Dear colleague,

Suppose the same GeH$_4$ growth experiment is repeated many times, and each run is fitted to an Arrhenius law. The fitted pairs $(E,\ln A)$ then scatter about a rising straight line even when every run has the same true activation energy and the same true prefactor. The slope of this line is set by the chosen temperatures, and the isokinetic temperature read from it is their harmonic mean. The derivation follows.

\textbf{Premises and conventions.} Each run measures a growth rate $k_i$ at the same $n\ge 2$ temperatures $T_i$, not all equal and known without error. Energies are molar, $R$ is the gas constant, and $k_0$ is a fixed unit of rate that makes the arguments of the logarithms dimensionless. Define
\begin{equation}
x_i=\frac{1}{RT_i},\qquad y_i=\ln\frac{k_i}{k_0},\qquad a=\ln\frac{A}{k_0}.
\end{equation}
The true parameters $a_0$ and $E_0$ are the same in all runs, so that
\begin{equation}
y_i=a_0-E_0x_i+\varepsilon_i .
\label{model}
\end{equation}
The errors $\varepsilon_i$ are independent, with mean zero and common variance $\sigma^2>0$. A bar denotes the average over the $n$ temperatures, and angle brackets denote the mean over the errors. I also write
\begin{equation}
d_i=x_i-\bar x,\qquad \sum_i d_i=0,\qquad S=\sum_i d_i^2>0 .
\end{equation}

\textbf{The fit of one run.} Least squares minimises the sum of squared residuals $y_i-a+Ex_i$. Split each residual into a part that sums to zero over $i$ and a part that does not depend on $i$:
\begin{equation}
y_i-a+Ex_i=\left[(y_i-\bar y)+E\,d_i\right]+\left[\bar y-a+E\bar x\right].
\end{equation}
On squaring and summing, the cross term vanishes because the first bracket sums to zero. Hence
\begin{equation}
\sum_i(y_i-a+Ex_i)^2=\sum_i\left[(y_i-\bar y)+E\,d_i\right]^2+n(\bar y-a+E\bar x)^2 .
\end{equation}
For any $E$, the last term is made zero by the choice $a=\bar y+E\bar x$. The first term is a quadratic in $E$ with positive leading coefficient $S$, and its minimum fixes $E$. The fitted values, marked by hats, are therefore
\begin{equation}
\hat E=-\frac{1}{S}\sum_i d_i(y_i-\bar y),\qquad \hat a=\bar y+\bar x\,\hat E .
\label{fit}
\end{equation}
The second relation holds in every run: the fitted line passes through the centroid $(\bar x,\bar y)$ of the data. An error in $\hat E$ tilts the line about that point, and the intercept must follow.

\textbf{Errors of the fitted values.} Averaging (\ref{model}) over the temperatures gives $\bar y=a_0-E_0\bar x+\bar\varepsilon$. Subtraction gives $y_i-\bar y=-E_0d_i+\varepsilon_i-\bar\varepsilon$. Insert this into (\ref{fit}); the term in $\bar\varepsilon$ drops out because the $d_i$ sum to zero:
\begin{equation}
\hat E=E_0-\frac{1}{S}\sum_i d_i\varepsilon_i .
\end{equation}
Since $\langle\varepsilon_i\varepsilon_j\rangle$ equals $\sigma^2$ for $i=j$ and zero otherwise,
\begin{equation}
\mathrm{Var}(\hat E)=\frac{\sigma^2}{S},\qquad
\mathrm{Var}(\bar y)=\frac{\sigma^2}{n},\qquad
\mathrm{Cov}(\bar y,\hat E)=-\frac{\sigma^2}{nS}\sum_i d_i=0 .
\label{var}
\end{equation}
The height of the centroid and the fitted activation energy are thus uncorrelated. With $\hat a=\bar y+\bar x\hat E$ it follows that
\begin{equation}
\mathrm{Cov}(\hat a,\hat E)=\frac{\bar x\,\sigma^2}{S},\qquad
\mathrm{Var}(\hat a)=\sigma^2\left(\frac1n+\frac{\bar x^2}{S}\right).
\label{cov}
\end{equation}

\textbf{The regression of $\ln A$ on $E$.} Over the whole population of repeated runs, the regression line $a=c+BE$ is the one that minimises $\langle(\hat a-c-B\hat E)^2\rangle$. A mean square is a variance plus a squared mean. Using $\hat a-B\hat E=\bar y+(\bar x-B)\hat E$ and the vanishing covariance in (\ref{var}),
\begin{equation}
\langle(\hat a-c-B\hat E)^2\rangle=\frac{\sigma^2}{n}+(\bar x-B)^2\frac{\sigma^2}{S}+\left(a_0-c-BE_0\right)^2 .
\end{equation}
Here $\langle\hat a\rangle=a_0$ and $\langle\hat E\rangle=E_0$ were used. The second term vanishes at $B=\bar x$ and the third at $c=a_0-\bar xE_0$, so the minimum lies at
\begin{equation}
B=\bar x=\frac1n\sum_i\frac{1}{RT_i},\qquad c=a_0-\bar x E_0 .
\label{slope}
\end{equation}

An isokinetic temperature $T_{\rm iso}$ is defined by writing a compensation line as $a=c+E/(RT_{\rm iso})$. Every Arrhenius law on that line has $\ln(k/k_0)=a-E/(RT_{\rm iso})=c$ at $T_{\rm iso}$, hence the same rate there. Comparison with (\ref{slope}) gives
\begin{equation}
\frac{1}{T_{\rm iso}}=\frac1n\sum_i\frac1{T_i},
\label{harmonic}
\end{equation}
which is the harmonic mean of the measured temperatures. Neither $E_0$, $A$ nor $\sigma$ enters.

The correlation coefficient $\rho$ of the fitted pairs follows from (\ref{var}) and (\ref{cov}), together with $S+n\bar x^2=\sum_i x_i^2$:
\begin{equation}
\rho=\frac{\mathrm{Cov}(\hat a,\hat E)}{\sqrt{\mathrm{Var}(\hat a)\,\mathrm{Var}(\hat E)}}
=\frac{\bar x}{\sqrt{\frac1n\sum_i x_i^2}} .
\label{rho}
\end{equation}
It too is free of $\sigma$. Smaller errors in the rates shrink the cloud of points but leave its correlation unchanged.

\textbf{A finite number of repeats.} With $M$ independent runs, labelled $j$, the slope found by regression is itself a random quantity $B_M$. Let $\hat E_{\rm m}$ be the average of the $\hat E_j$, and let $Q=\sum_j(\hat E_j-\hat E_{\rm m})^2$. Inserting $\hat a_j=\bar y_j+\bar x\hat E_j$ into the least-squares slope gives
\begin{equation}
B_M=\frac1Q\sum_j(\hat E_j-\hat E_{\rm m})\,\hat a_j
=\bar x+\frac1Q\sum_j(\hat E_j-\hat E_{\rm m})\,\bar y_j .
\end{equation}
Now add the premise that the $\varepsilon_i$ are Gaussian. Then $\bar y_j$ and $\hat E_j$ are jointly Gaussian and uncorrelated, hence independent. At fixed $\hat E_j$, the last term has mean zero, because all $\bar y_j$ have the same mean and the deviations $\hat E_j-\hat E_{\rm m}$ sum to zero. Its variance at fixed $\hat E_j$ is $\sigma^2/(nQ)$.

The quantity $u=QS/\sigma^2$ follows the chi-squared distribution with $\nu=M-1$ degrees of freedom, by the theorem on the sample variance of Gaussian variables. For $\nu>2$,
\begin{equation}
\left\langle\frac1u\right\rangle=\frac{\int_0^\infty u^{\nu/2-2}e^{-u/2}\,du}{2^{\nu/2}\,\Gamma(\nu/2)}
=\frac{\Gamma(\nu/2-1)}{2\,\Gamma(\nu/2)}=\frac{1}{\nu-2} .
\end{equation}
The conditional mean of $B_M$ is the constant $\bar x$, so the law of total variance leaves the average of the conditional variance. For $M>3$,
\begin{equation}
\langle B_M\rangle=\bar x,\qquad
s_B=\sqrt{\mathrm{Var}(B_M)}=\sqrt{\frac{S}{n(M-3)}} .
\label{finite}
\end{equation}
The regression of a finite set therefore has the slope $\bar x$ on average, with a standard deviation that again does not contain $\sigma$.

\textbf{Illustration: GeH$_4$ growth rates.} Take six temperatures: 600, 630, 660, 690, 720 and 750 K. Let the growth rate obey (\ref{model}) with Gaussian errors of assumed standard deviation $\sigma=$ 0.1 in $\ln k$, and let there be an assumed number $M=$ 12 of repeats. The numbers below belong to this model.

The mean of $1/(RT)$ is 0.179 mol/kJ, and (\ref{harmonic}) gives
\begin{center}
$T_{\rm iso}=$ 671.1 K,
\end{center}
below the arithmetic mean of 675.0 K. From (\ref{var}) and (\ref{cov}), the fitted activation energy scatters with a standard deviation of 2.98 kJ/mol and the fitted $\ln A$ with one of 0.536. Their correlation coefficient (\ref{rho}) is 0.9971.

By (\ref{finite}), the standard deviation of the slope is 2.5 percent of its mean. Slopes within one standard deviation of $\bar x$ correspond to isokinetic temperatures between 654 and 689 K. In this model, with these six temperatures and 12 repeats, a compensation line with an isokinetic temperature in this interval agrees, to within one standard deviation of the slope, with fitting error alone. Its slope alone does not show that the true $E$ or $A$ changed from run to run.

The isokinetic temperature for slopes one standard deviation above and below $\bar x$ is plotted against the number of repeats $M$, with the six measured temperatures held fixed. The two curves close in on the harmonic mean of 671.1 K as $M$ grows, steeply at first and then slowly beyond the 12 repeats of the illustration.

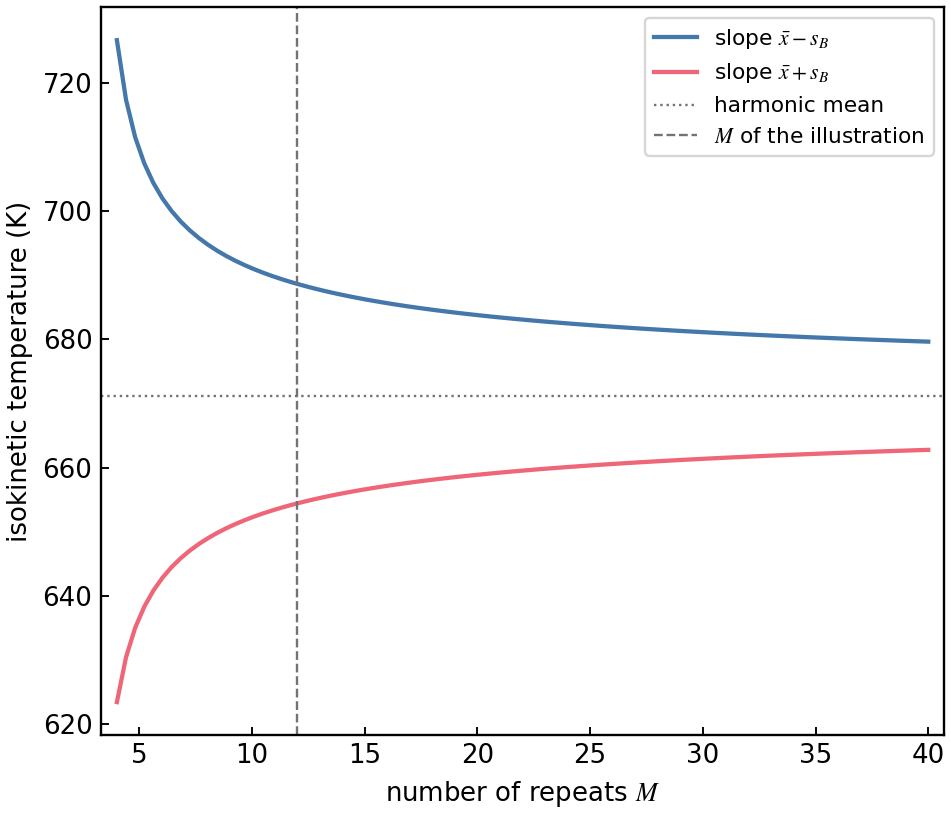

